Dear colleague,

In two identical emitter fingers in parallel, with their total current held, small deviations from equal sharing decay exponentially if and only if

$$\frac{kT}{qI}+R_E>\varphi V_{CE}\,(R_{\rm self}-R_{\rm mut}). \tag{1}$$

I call equal sharing stable when small deviations decay in this way. Here $I$ is the current per finger, $T$ the finger temperature in the equal-sharing state, $R_E$ the ballast resistor in each emitter, and $\varphi=-(\partial V_{BE}/\partial T)_I$ the fall of the junction voltage per kelvin at fixed current. The thermal resistance $R_{\rm self}$ gives the heating of a finger by its own power, and $R_{\rm mut}$ its heating by the other finger's power. If the base-emitter voltage is held instead of the total current, a stricter condition applies, which I derive as well.

## 1. Premises

**Circuit.** The two fingers have common base, collector and outer emitter terminals. The voltage $u$ from the base terminal to the outer emitter terminal is therefore the same for both, and it includes the drop across the ballast. The collector-emitter voltage $V_{CE}>0$ is constant and is measured to the same outer terminal. Base current is neglected, so the collector current $I_n$ of finger $n$ also flows through its ballast. In the main case the base drive adjusts $u$ without delay so that $I_1+I_2=2I$ stays constant.

**Junction.** Each finger follows

$$I_n=A\exp\!\left[\frac{q(v_n-V_g)}{kT_n}\right], \tag{2}$$

where $v_n$ is the voltage across the junction itself. The prefactor $A$ and the voltage $V_g$ are constants, equal for both fingers. The current does not depend on $V_{CE}$ at fixed $v_n$ and $T_n$, and it follows these two quantities without delay. I take $0<I<A$.

**Heat.** Finger $n$ receives the power $P_n=V_{CE}I_n$, including the heat of its ballast. Heat flows through a linear network of nodes with constant conductances and positive heat capacities. Every node has a conducting path to a sink at temperature $T_0$. The network treats the two fingers alike, and the fingers are thermally coupled, so $R_{\rm mut}>0$.

## 2. The two slopes of the junction law

Solving (2) for the junction voltage gives

$$v(I,T)=V_g-\frac{kT}{q}\ln\frac{A}{I}. \tag{3}$$

Its derivatives are

$$\left(\frac{\partial v}{\partial I}\right)_T=\frac{kT}{qI},\qquad
\varphi=-\left(\frac{\partial v}{\partial T}\right)_I=\frac{k}{q}\ln\frac{A}{I}=\frac{V_g-v}{T}. \tag{4}$$

The first is the differential resistance of the junction. The second is positive because $I<A$. In this law $\varphi$ depends on the current but not on the temperature.

The terminal voltage of each finger is the sum of ballast drop and junction voltage:

$$u=R_EI_n+v(I_n,T_n),\qquad n=1,2. \tag{5}$$

Now let the currents and temperatures deviate slightly from the equal-sharing state, by $i_n$ and $\theta_n$. To first order, (5) becomes

$$\delta u=r\,i_n-\varphi\,\theta_n,\qquad r=\frac{kT}{qI}+R_E. \tag{6}$$

Both fingers have the same $\delta u$. Subtracting the two equations removes it:

$$r\,(i_1-i_2)=\varphi\,(\theta_1-\theta_2). \tag{7}$$

The constant total current requires $i_1=j$ and $i_2=-j$. Hence

$$j=\frac{\varphi}{2r}\,(\theta_1-\theta_2). \tag{8}$$

Since $\varphi$ and $r$ are positive, the hotter finger takes current from the cooler one. This extra current heats it further. Whether the deviation grows depends on how fast the network carries the heat away.

## 3. The heat network

Collect the temperature deviations of all nodes in a column $\theta$, with the fingers as its first two entries. Let $C$ be the diagonal matrix of heat capacities and $G$ the symmetric conductance matrix. Energy conservation at each node reads

$$C\dot\theta=-G\theta+p, \tag{9}$$

where $p$ contains the deviations of the heating power.

The matrix $G$ is positive definite. Indeed, $\theta^{\mathsf T}G\theta$ is the sum of each conductance times the square of the temperature difference across it, with the sink at zero deviation. This sum vanishes only if no conductance has a difference across it, and the paths to the sink then force every entry of $\theta$ to zero.

In the steady state $\theta=G^{-1}p$. The thermal resistances are therefore entries of the inverse:

$$R_{\rm self}=(G^{-1})_{11}=(G^{-1})_{22},\qquad
R_{\rm mut}=(G^{-1})_{12}=(G^{-1})_{21}. \tag{10}$$

Let $b$ be the column with entries $1$ and $-1$ at the two fingers and zero elsewhere. Then

$$b^{\mathsf T}G^{-1}b=2(R_{\rm self}-R_{\rm mut}). \tag{11}$$

The left side is positive because $G^{-1}$ is positive definite, so $R_{\rm self}>R_{\rm mut}$.

The current shift $j$ changes the heating by $p=V_{CE}\,j\,b$, and (8) can be written $j=\varphi\,b^{\mathsf T}\theta/(2r)$. Inserting both into (9) closes the loop:

$$C\dot\theta=-K\theta,\qquad K=G-\kappa\,bb^{\mathsf T},\qquad
\kappa=\frac{\varphi V_{CE}}{2r}. \tag{12}$$

## 4. The stability condition

Set $y=C^{1/2}\theta$. Equation (12) becomes $\dot y=-Sy$ with the symmetric matrix $S=C^{-1/2}KC^{-1/2}$. Its eigenvalues are real, and each is the decay rate of one mode. All deviations decay exponentially if and only if all these eigenvalues are positive.

For any column $y$, put $z=C^{-1/2}y$. Then $y^{\mathsf T}Sy=z^{\mathsf T}Kz$, and $z$ runs through all columns as $y$ does. So $S$ is positive definite exactly when $K$ is. The heat capacities set the rates but not the threshold.

To test $K$, take $G^{1/2}$ out on both sides:

$$K=G^{1/2}\left(1-\kappa\,aa^{\mathsf T}\right)G^{1/2},\qquad a=G^{-1/2}b. \tag{13}$$

The bracket has the eigenvalue $1$ for every direction perpendicular to $a$. Along $a$ its eigenvalue is

$$1-\kappa\,a^{\mathsf T}a=1-\kappa\,b^{\mathsf T}G^{-1}b
=1-\frac{\varphi V_{CE}(R_{\rm self}-R_{\rm mut})}{r}. \tag{14}$$

By the argument used for $S$, the outer factors do not change whether the matrix is positive definite. Stability thus requires (14) to be positive, and this suffices. Multiplication by $r>0$ gives (1).

If the inequality is reversed, one mode grows. That mode does transfer current. Suppose instead that it had $b^{\mathsf T}\theta=0$. With decay rate $\lambda$ it would satisfy $K\theta=G\theta=\lambda C\theta$, and therefore $\lambda=\theta^{\mathsf T}G\theta/(\theta^{\mathsf T}C\theta)>0$, which contradicts growth. So the growing mode has $\theta_1\neq\theta_2$, and by (8) it has $j\neq0$. This is current hogging.

At equality in (1) one rate is zero, and the linear equations do not decide whether small deviations grow or decay.

## 5. What changes if the base-emitter voltage is held

Now keep $u$ fixed and let the total current vary. Equation (6) with $\delta u=0$ gives $i_n=\varphi\theta_n/r$ for each finger separately. Let $E$ be the matrix with two columns that select the finger nodes. The heating deviation is $p=\mu EE^{\mathsf T}\theta$ with $\mu=\varphi V_{CE}/r$, so $K$ is replaced by

$$K_u=G-\mu EE^{\mathsf T}
=G^{1/2}\left(1-\mu BB^{\mathsf T}\right)G^{1/2},\qquad B=G^{-1/2}E. \tag{15}$$

The nonzero eigenvalues of $BB^{\mathsf T}$ are those of the two-by-two matrix

$$B^{\mathsf T}B=E^{\mathsf T}G^{-1}E=
\begin{pmatrix}R_{\rm self}&R_{\rm mut}\\R_{\rm mut}&R_{\rm self}\end{pmatrix}. \tag{16}$$

They are $R_{\rm self}+R_{\rm mut}$, for equal deviations of the fingers, and $R_{\rm self}-R_{\rm mut}$, for opposite ones. Stability requires $1-\mu(R_{\rm self}\pm R_{\rm mut})>0$ for both signs. As $R_{\rm mut}>0$, the upper sign is the stricter:

$$\frac{kT}{qI}+R_E>\varphi V_{CE}\,(R_{\rm self}+R_{\rm mut}). \tag{17}$$

So at held voltage, (1) is necessary but not sufficient. Between the two thresholds the opposite deviation decays while the common one grows. Holding the total current removes the common deviation of the currents and leaves (1) as the condition.

## 6. How far the currents separate

The linear analysis tells you when equal sharing fails. The junction law also gives the possible unequal steady states. Return to constant total current and write

$$I_1=I(1+x),\qquad I_2=I(1-x),\qquad -1<x<1. \tag{18}$$

The steady temperatures follow from the thermal resistances:

$$T_{1,2}=T\pm hx,\quad
T=T_0+V_{CE}I(R_{\rm self}+R_{\rm mut}),\quad
h=V_{CE}I(R_{\rm self}-R_{\rm mut}). \tag{19}$$

The mean temperature $T$ does not depend on $x$. Let $u_1$ and $u_2$ be the terminal voltages that the two fingers would need for these currents. A steady state requires $u_1=u_2$. From (3) and (5),

$$u_1-u_2=2R_EIx-\frac{k}{q}\left[(T+hx)\ln\frac{A}{I(1+x)}-(T-hx)\ln\frac{A}{I(1-x)}\right].$$

Split each logarithm into $\ln(A/I)$ and a part in $x$. The terms with $\ln(A/I)$ combine to $-2\varphi hx$ by (4). For the rest, use $\ln(1+x)-\ln(1-x)=2\,{\rm artanh}\,x$ and $\ln(1+x)+\ln(1-x)=\ln(1-x^2)$. The result is $u_1-u_2=2Ix\,F(x)$ with

$$F(x)=R_E+\frac{kT}{qI}\,\frac{{\rm artanh}\,x}{x}-\frac{\varphi h}{I}+\frac{kh}{2qI}\ln(1-x^2). \tag{20}$$

At $x=0$ the quotient ${\rm artanh}\,x/x$ takes its limit $1$. Thus $F(0)=r-\varphi V_{CE}(R_{\rm self}-R_{\rm mut})$, and (1) is the statement $F(0)>0$.

Equal sharing, $x=0$, is a steady state in every case. An unequal one needs $F(x)=0$. Expanding both functions of $x$ in powers gives

$$F(x)=F(0)+\frac{k}{qI}\sum_{n=1}^{\infty}\left(\frac{T}{2n+1}-\frac{h}{2n}\right)x^{2n}. \tag{21}$$

The coefficient with index $n$ is positive if $h<2nT/(2n+1)$. This bound rises with $n$ and is lowest at $n=1$. So for

$$h<\frac{2T}{3} \tag{22}$$

all coefficients are positive, and $F$ increases strictly with $|x|$. Near $|x|=1$ the two logarithms in (20) combine to $\frac{k(T-h)}{2qI}\ln\frac{1}{1-|x|}$ plus bounded terms. This diverges to $+\infty$, since $h<T$.

Under (22) the picture is therefore complete. If $F(0)\ge0$, equal sharing is the sole steady state. If $F(0)<0$, there is exactly one pair of unequal steady states, $x=\pm x_*$, which differ by exchange of the fingers. Because $F$ is continuous and increasing in $|x|$, the imbalance $x_*$ starts from zero at the threshold.

## 7. The condition in terms of the sink temperature

The temperature in (1) includes self-heating. To set a voltage limit at a chosen current, insert $T$ from (19):

$$\frac{kT}{qI}=\frac{kT_0}{qI}+\frac{k}{q}V_{CE}(R_{\rm self}+R_{\rm mut}).$$

Moving the second term to the right side of (1) yields

$$\frac{kT_0}{qI}+R_E>V_{CE}\,D,\qquad
D=\left(\varphi-\frac kq\right)R_{\rm self}-\left(\varphi+\frac kq\right)R_{\rm mut}. \tag{23}$$

At fixed $I$, (4) makes $\varphi$ independent of $V_{CE}$, and so is $D$. If $D>0$, equal sharing is stable below the voltage

$$V_{\rm crit}=\frac{kT_0/(qI)+R_E}{D}. \tag{24}$$

If $D\le0$, (23) holds at every positive $V_{CE}$.

Equation (23) also shows how isolation enters. Suppose a change of the trench layout raises $R_{\rm self}$ and lowers $R_{\rm mut}$, while $I$, $V_{CE}$ and $T_0$ stay fixed. If $\varphi>k/q$, both changes increase $D$ and with it the ballast needed for stability. Thermal coupling between the fingers helps them share, because it reduces the temperature difference that drives the transfer.

## 8. Illustration: a SiGe HBT with deep-trench isolation

Consider a model SiGe HBT with two fingers, each inside its own deep-trench ring. The sink is at 300 K, the current per finger is 5 mA, and $V_{CE}=$ 2 V. The trench isolation enters through the assumed thermal resistances $R_{\rm self}=$ 4000 K/W and $R_{\rm mut}=$ 400 K/W. The voltage slope at this current is assumed to be $\varphi=$ 1 mV/K. The numbers below belong to this model.

**Without ballast.** Equation (19) gives a finger temperature of 344 K at equal sharing. The two sides of (1) are then

$$\frac{kT}{qI}=5.93\ \Omega,\qquad
\varphi V_{CE}(R_{\rm self}-R_{\rm mut})=7.20\ \Omega.$$

The left side is the smaller, so equal sharing is unstable. Here $h=$ 36 K lies below $2T/3=$ 229 K, so (22) holds and there is one pair of unequal steady states. Solving $F(x)=0$ with $R_E=0$ gives $x_*=$ 0.712. One finger carries 8.56 mA at 370 K, the other 1.44 mA at 318 K.

**With ballast.** At constant total current, each finger needs more than 1.27 Ω. Take an assumed ballast of 2 Ω. Then $r=$ 7.93 Ω exceeds the right side of (1), and equal sharing is stable. From (24), the voltage limit at this current rises from 1.61 V without ballast to 2.23 V with it. The operating voltage lies between the two.

$V_{CE}$ is varied in the plot of the steady finger currents, without ballast and with 2 Ω per finger, while the mean current per finger stays at 5 mA, the sink at 300 K, and $R_{\rm self}=$ 4000 K/W, $R_{\rm mut}=$ 400 K/W and $\varphi=$ 1 mV/K are fixed. In each case the two currents coincide up to the voltage limit and separate continuously above it, where equal sharing remains a steady state but is unstable. The ballast moves this branching point to a higher voltage.

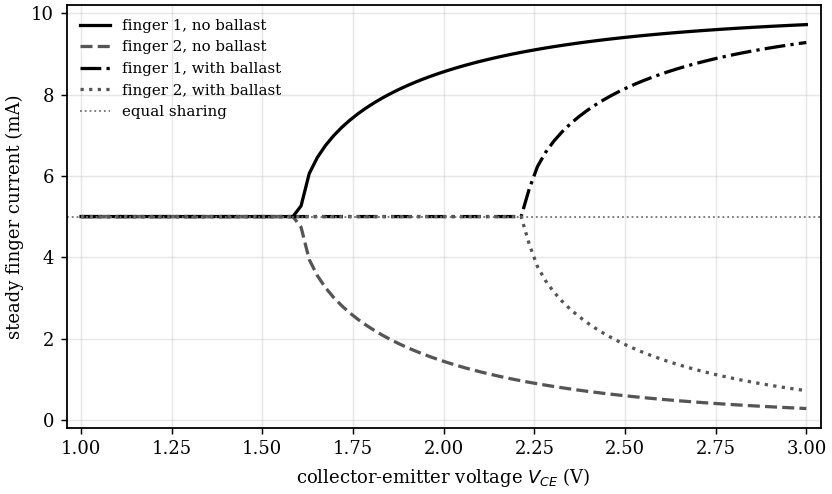

**With the base-emitter voltage held.** The right side of (17) is 8.80 Ω, which is larger than $r$. The same ballast is then insufficient, and the currents of both fingers can run away together. Stability under this drive needs more than 2.87 Ω per finger.